# Largest SF₆ fraction at which an argon plasma can ignite

## Result

A mixture of SF₆ (mole fraction $y$) and argon (mole fraction $1-y$) has total number density $N$ and fills a source tube with diffusion length $L$. At a given reduced field $E/N$, a small seed of electrons grows without bound if and only if

$$y<y_{\max}=\frac{k_i-\dfrac{d}{(NL)^2}}{k_i+k_a},\qquad d=D_eN .$$

Here $k_i$ is the rate coefficient for ionization of argon, $k_a$ the rate coefficient for electron attachment to SF₆, and $D_e$ the electron diffusion coefficient. All three belong to the given $E/N$.

If

$$NL\le X_c=\sqrt{\frac{d}{k_i}},$$

no mixture ignites at that $E/N$, and neither does pure argon.

## Premises and conventions

**Geometry.** The source is a closed loop of tube with circular cross-section of radius $a$. It is modelled as a straight cylinder of length $b$ whose two ends are identified, so that every quantity is periodic in the axial coordinate $z$. The volume is $V=\pi a^2b$.

**Field.** The electric field points along $z$ and is uniform in space. It gives the electrons a drift velocity $w(t)$ along $z$, which may change with time. Electrons that drift along the tube return to it and do not reach a wall by drift.

**Gas.** The gas is ideal, uniform and at temperature $T$, so $N=p/(k_BT)$ at pressure $p$. The argon density is $(1-y)N$ and the SF₆ density is $yN$.

**Collisions.** Electrons ionize argon from its ground state, and each such event adds one electron. Electrons attach to SF₆, and each such event removes one electron. The coefficient $k_a$ is the sum over all attachment channels. Ionization of SF₆, detachment from negative ions, recombination and ionization of excited atoms are left out of the model.

**Coefficients.** $k_i>0$, $k_a\ge 0$ and $d>0$ are fixed by $E/N$. They are constant in time and space and do not depend on $y$. Diffusion is described by the single scalar $D_e=d/N$.

**Low density.** The seed is so dilute that space charge is left out. Electrons therefore diffuse freely, and the equation for their density is linear.

**Wall.** The wall absorbs electrons and emits none. This is expressed by $n=0$ at $r=a$, where $n(\mathbf r,t)$ is the electron density.

**Ignition.** Ignition means that the total electron number $N_e(t)=\int n\,dV$ of this linear model grows without bound from a smooth initial density that is non-negative, not identically zero, and zero at the wall.

## Proof

### Step 1: Net production in the gas

One electron ionizes argon at the rate $k_i(1-y)N$ and is attached at the rate $k_a yN$. The net production rate per electron is the difference:

$$\nu=N\left[k_i(1-y)-k_a y\right].$$

### Step 2: Equation for the electron density

The electron flux consists of diffusion and drift:

$$\boldsymbol\Gamma=-D_e\nabla n+w\,n\,\hat{\mathbf z}.$$

Conservation of electrons requires $\partial n/\partial t=-\nabla\cdot\boldsymbol\Gamma+\nu n$. Since $D_e$ and $w$ are uniform in space,

$$\frac{\partial n}{\partial t}=D_e\nabla^2n-w\frac{\partial n}{\partial z}+\nu n .$$

The density stays non-negative. To see this, write $n=e^{\nu t}v$. The function $v$ then obeys the same equation without the term $\nu n$. The maximum principle for this parabolic equation, with $v=0$ at the wall and $v\ge0$ at the start, gives $v\ge 0$ at all later times.

### Step 3: The diffusion length

Let $\alpha$ be the first positive zero of the Bessel function $J_0$, and define

$$\varphi(r)=J_0\!\left(\frac{\alpha r}{a}\right),\qquad L=\frac{a}{\alpha}.$$

Bessel's equation of order zero gives

$$\nabla^2\varphi=\frac1r\frac{d}{dr}\left(r\frac{d\varphi}{dr}\right)=-\frac{\alpha^2}{a^2}\varphi=-\frac{\varphi}{L^2}.$$

Three properties of $\varphi$ are needed below.

- It vanishes at the wall, because $J_0(\alpha)=0$.
- It is positive inside the tube, because $J_0(0)=1$ and $\alpha$ is the first zero.
- It does not exceed 1, because $J_0(x)=\frac1\pi\int_0^\pi\cos(x\sin\theta)\,d\theta$ is an average of cosines.

### Step 4: A positive growth rate is sufficient

Define the weighted electron number

$$A(t)=\int \varphi\, n\,dV .$$

Its time derivative follows from the equation of Step 2:

$$\frac{dA}{dt}=D_e\int\varphi\nabla^2n\,dV-w\int\varphi\frac{\partial n}{\partial z}\,dV+\nu A .$$

The drift integral is zero: $\varphi$ does not depend on $z$, and the integral of $\partial n/\partial z$ over a full period vanishes.

For the diffusion integral, Green's second identity states

$$\int(\varphi\nabla^2n-n\nabla^2\varphi)\,dV=\oint(\varphi\nabla n-n\nabla\varphi)\cdot d\mathbf S .$$

On the wall both $\varphi$ and $n$ vanish, and the contributions of the two identified ends cancel. The right-hand side is therefore zero, and

$$\int\varphi\nabla^2n\,dV=\int n\nabla^2\varphi\,dV=-\frac{A}{L^2}.$$

Together these results give

$$\frac{dA}{dt}=\gamma A,\qquad \gamma=\nu-\frac{D_e}{L^2},\qquad A(t)=A(0)\,e^{\gamma t}.$$

The initial value $A(0)$ is positive, since $\varphi>0$ inside the tube and the initial density is non-negative and not identically zero. Because $\varphi\le1$ and $n\ge0$,

$$N_e(t)\ge A(t)=A(0)\,e^{\gamma t}.$$

If $\gamma>0$, the electron number grows without bound.

### Step 5: A positive growth rate is necessary

It remains to show that $N_e$ stays bounded when $\gamma\le0$. Consider $B(t)=\int n^2\,dV$. Multiplying the density equation by $2n$ and integrating gives

$$\frac{dB}{dt}=2D_e\int n\nabla^2n\,dV-w\int\frac{\partial (n^2)}{\partial z}\,dV+2\nu B .$$

The drift integral vanishes by periodicity. Integration by parts with $n=0$ at the wall turns the diffusion integral into $-\int|\nabla n|^2dV$. Hence

$$\frac{dB}{dt}=-2D_e\int|\nabla n|^2\,dV+2\nu B .$$

A lower bound for the gradient integral is now required. Write $n=\varphi u$. The zero of $J_0$ at $\alpha$ is simple, because a non-trivial solution of Bessel's equation cannot vanish together with its derivative at a positive argument. Thus $\varphi$ vanishes linearly at the wall, and $u=n/\varphi$ remains finite there. Expanding both sides confirms the identity

$$|\nabla(\varphi u)|^2=\varphi^2|\nabla u|^2+\nabla\varphi\cdot\nabla(\varphi u^2).$$

The first term on the right is non-negative. The second is integrated by parts. Its surface term contains $\varphi u^2$, which is zero at the wall, so

$$\int|\nabla n|^2\,dV\ge-\int\varphi u^2\,\nabla^2\varphi\,dV=\frac1{L^2}\int\varphi^2u^2\,dV=\frac{B}{L^2}.$$

Inserting this bound gives

$$\frac{dB}{dt}\le2\left(\nu-\frac{D_e}{L^2}\right)B=2\gamma B,\qquad B(t)\le B(0)\,e^{2\gamma t}.$$

The Cauchy–Schwarz inequality then limits the electron number:

$$N_e(t)=\int 1\cdot n\,dV\le\sqrt{V\,B(t)}\le\sqrt{V\,B(0)}\;e^{\gamma t}.$$

For $\gamma<0$ the electron number tends to zero. For $\gamma=0$ it stays bounded. Ignition therefore occurs if and only if $\gamma>0$.

### Step 6: Solving for the fraction

Insert $\nu$ from Step 1 and $D_e=d/N$ into $\gamma$, and divide by $N$:

$$\frac{\gamma}{N}=k_i(1-y)-k_a y-\frac{d}{(NL)^2}.$$

Collecting the terms in $y$ gives

$$\frac{\gamma}{N}=k_i-\frac{d}{(NL)^2}-(k_i+k_a)\,y=(k_i+k_a)(y_{\max}-y).$$

Both $N$ and $k_i+k_a$ are positive, so $\gamma>0$ is equivalent to $y<y_{\max}$. This is the stated criterion.

### Step 7: The smallest $NL$

A mole fraction satisfies $y\ge0$. An igniting mixture therefore exists if and only if $y_{\max}>0$, which means

$$k_i>\frac{d}{(NL)^2}\quad\Longleftrightarrow\quad NL>\sqrt{\frac{d}{k_i}}=X_c .$$

At $NL=X_c$ the growth rate of pure argon is zero, and at smaller $NL$ it is negative. Adding SF₆ lowers it further, since $\gamma/N$ falls with $y$ at the slope $-(k_i+k_a)$. This completes the proof.

## Consequences

**Chemical ceiling.** With $X=NL$, the limit can be written as

$$y_{\max}=y_\infty\left[1-\left(\frac{X_c}{X}\right)^2\right],\qquad y_\infty=\frac{k_i}{k_i+k_a}.$$

At fixed $E/N$ the limit rises with $X$ and approaches $y_\infty$ from below. The ceiling $y_\infty$ is the fraction at which ionization and attachment balance without wall loss. Raising $N$ at fixed $E/N$ requires the field $E$ to rise in proportion to $N$.

**Smallest pressure for a chosen fraction.** For $y<y_\infty$, solving $y<y_{\max}$ for $N$ and using $p=Nk_BT$ gives

$$p>p_{\min}(y)=\frac{k_BT}{L}\,\frac{X_c}{\sqrt{1-y/y_\infty}} .$$

For $y\ge y_\infty$ no pressure suffices at this $E/N$.

**Growth time.** The weighted electron number $A$ increases by a factor $G>1$ in the time

$$t_G=\frac{\ln G}{N(k_i+k_a)(y_{\max}-y)} .$$

This time diverges as $y$ approaches $y_{\max}$ from below.

**Sensitivity to ionization.** Differentiation at fixed $k_a$, $d$ and $X$ gives

$$\frac{\partial y_{\max}}{\partial k_i}=\frac{k_a+d/X^2}{(k_i+k_a)^2}>0 .$$

A larger ionization coefficient raises the limit. It does so both by producing more electrons against attachment and by offsetting more wall loss.

**Flow setting.** Suppose the gas in the tube has the composition of the feed. With molar flows $Q_{\mathrm{Ar}}$ and $Q_{\mathrm{SF_6}}$, the fraction is $y=Q_{\mathrm{SF_6}}/(Q_{\mathrm{SF_6}}+Q_{\mathrm{Ar}})$. For $y_{\max}>0$ the ignition condition becomes

$$Q_{\mathrm{SF_6}}<Q_{\mathrm{Ar}}\frac{y_{\max}}{1-y_{\max}} .$$

The denominator is positive, because $y_{\max}<y_\infty\le1$.

**A range of fields.** If the source can be set to any $E/N$ in some range, a fraction $y$ can ignite at one of these settings if and only if it lies below the supremum of $y_{\max}$ over that range. The limit at one setting is thus not by itself the limit of the source.

**Coefficients that depend on composition.** Steps 1 to 5 treat one mixture at a time. If $k_i$, $k_a$ and $d$ vary with $y$, the criterion remains

$$k_i(y)(1-y)-k_a(y)\,y-\frac{d(y)}{(NL)^2}>0 ,$$

with the coefficients of that mixture. The explicit formula for $y_{\max}$ then becomes an implicit condition on $y$.

**Ionization of the feed.** If SF₆ is also ionized, with coefficient $k_f$ and one added electron per event, the term $k_f y$ joins the balance. For $k_f<k_i+k_a$ the condition becomes

$$y<\frac{k_i-d/(NL)^2}{k_i+k_a-k_f}.$$

When the numerator is positive, this limit is larger than $y_{\max}$. A value above 1 means that every fraction satisfies the condition.

## Numerical illustration: SF₆ in argon at 1 Torr

A model source is filled at 1 Torr and 300 K. Its tube has a radius of 2.5 cm, and the argon flow is 1000 sccm. At one fixed $E/N$ the following coefficients are assumed:

- ionization of argon: $k_i=$ 2 × 10⁻¹⁰ cm³ s⁻¹
- attachment to SF₆: $k_a=$ 5 × 10⁻¹⁰ cm³ s⁻¹
- reduced diffusion coefficient: $d=$ 5 × 10²² cm⁻¹ s⁻¹

The results below are those of this model.

**Gas density and diffusion length.** The ideal-gas law gives $N=$ 3.22 × 10¹⁶ cm⁻³. With $\alpha=$ 2.405, the diffusion length is $L=a/\alpha=$ 1.04 cm. Their product is $NL=$ 3.35 × 10¹⁶ cm⁻².

**Threshold for pure argon.** The smallest product is $X_c=\sqrt{d/k_i}=$ 1.58 × 10¹⁶ cm⁻². The source lies above it. In this tube, at the same temperature and $E/N$, the threshold corresponds to a pressure of 0.473 Torr.

**Largest fraction.** The wall-loss term is $d/(NL)^2=$ 4.47 × 10⁻¹¹ cm³ s⁻¹. Subtracting it from $k_i$ and dividing by $k_i+k_a$ gives

$y_{\max}=$ 0.222, or 22.2 % SF₆.

Without wall loss the ceiling would be 28.6 %. At the stated argon flow, the SF₆ flow must stay below 285 sccm.

Subtracting the wall-loss term from $k_i$ and dividing by $k_i+k_a$ gives the limit $y_{\max}$ at any pressure, plotted here from the pure-argon threshold upwards for the same tube, with the temperature held at 300 K and $E/N$ and the three coefficients fixed. Mixtures below the curve ignite. The limit rises steeply from zero just above the threshold of 0.473 Torr, then flattens towards the ceiling $y_\infty$ as wall loss loses its weight.

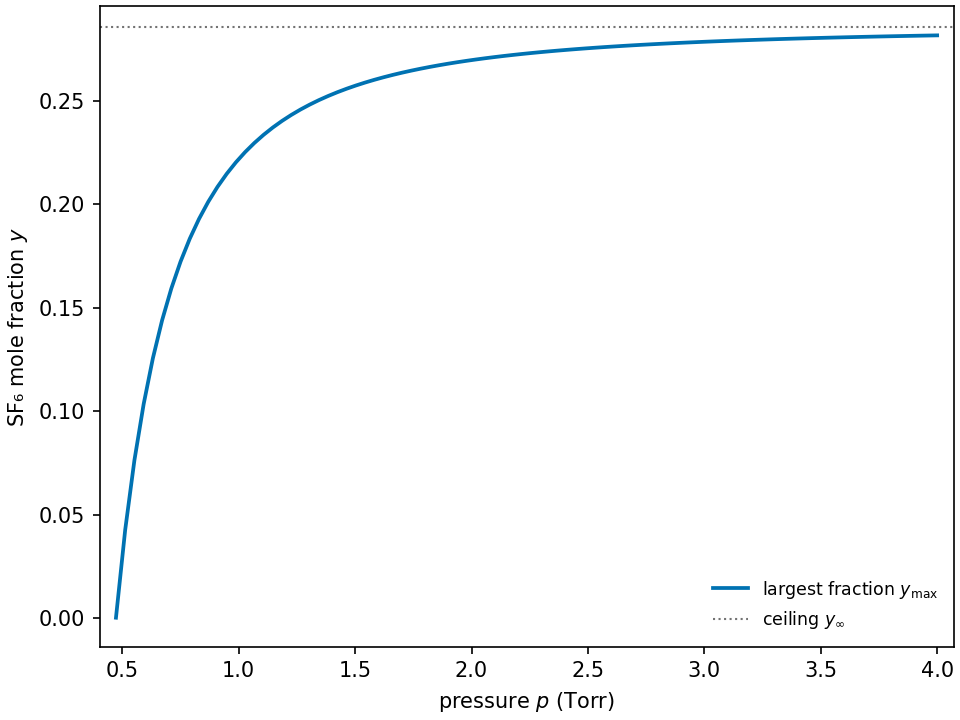

**Check of one mixture.** A feed with $y=$ 0.1 lies below the limit and ignites in the model. Its growth rate is $\gamma=$ 2.75 × 10⁶ s⁻¹, so the weighted electron number rises by a factor of 10⁶ in 5.03 × 10⁻⁶ s. At the same $E/N$ and temperature, this mixture needs a pressure above 0.586 Torr.